# Separating two barrier shapes that share one tunnelling factor

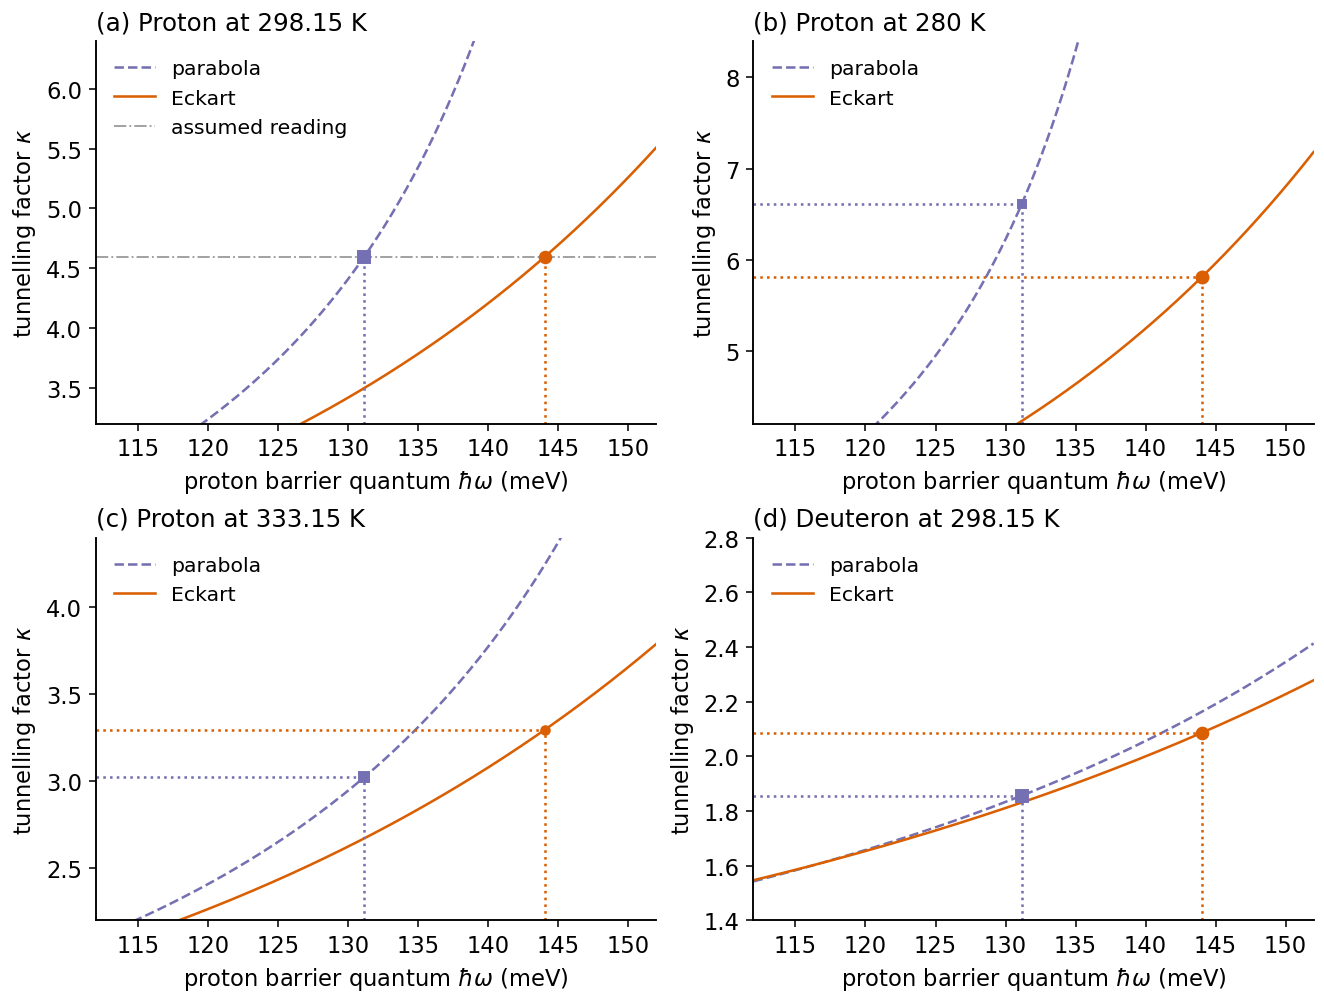

**Figure 1.** Calculated tunnelling factor $\kappa$ (quantum over classical transmitted flux) against the proton barrier quantum $\hbar\omega$, which measures the curvature of the barrier top. Dashed: infinite parabola. Solid: Eckart barrier of fixed height 0.40 eV. (a) An assumed, not measured, reading at 298.15 K fixes one $\hbar\omega$ per model. (b, c) Predictions from these two quanta at other temperatures. (d) Prediction for a deuteron in the same barriers. The model is one-dimensional and frictionless, with a free thermal incident flux.

## Temperature contrast

The two markers in Fig. 1a share one $\kappa$, so this reading alone cannot identify the barrier shape. Between panels b and c their vertical order reverses, which makes the ratio $Q=\kappa(280\ \mathrm{K})/\kappa(333.15\ \mathrm{K})$ more selective than either temperature alone. The dotted levels give $Q\approx6.6/3.0=2.2$ for the parabola and $5.8/3.3\approx1.8$ for Eckart, a contrast of about 25%. The parabola responds more strongly because cooling brings it towards its divergence at $T=\hbar\omega/(2\pi k_\mathrm{B})\approx242$ K; the Eckart barrier, which has a base, has no such divergence.

## Choosing the experiment

Deuteration offers a second test: the model whose marker lies lower in Fig. 1d predicts the larger H/D ratio, by about 12%. The two tests have different weak points. Rates measured at two temperatures also contain the classical factor $e^{-V_0/k_\mathrm{B}T}$, where $V_0$ is the barrier height. An error in $V_0$ of about 30 meV, hidden at 298.15 K by a compensating prefactor, would cancel the contrast in $Q$. In the isotope test $V_0$ drops out, but zero-point differences, omitted here, enter instead; an error of only $k_\mathrm{B}T\ln1.12\approx3$ meV would cancel that contrast. We therefore propose proton rates at 280 and 333.15 K as the primary measurement, with $V_0$ constrained independently to well within 30 meV.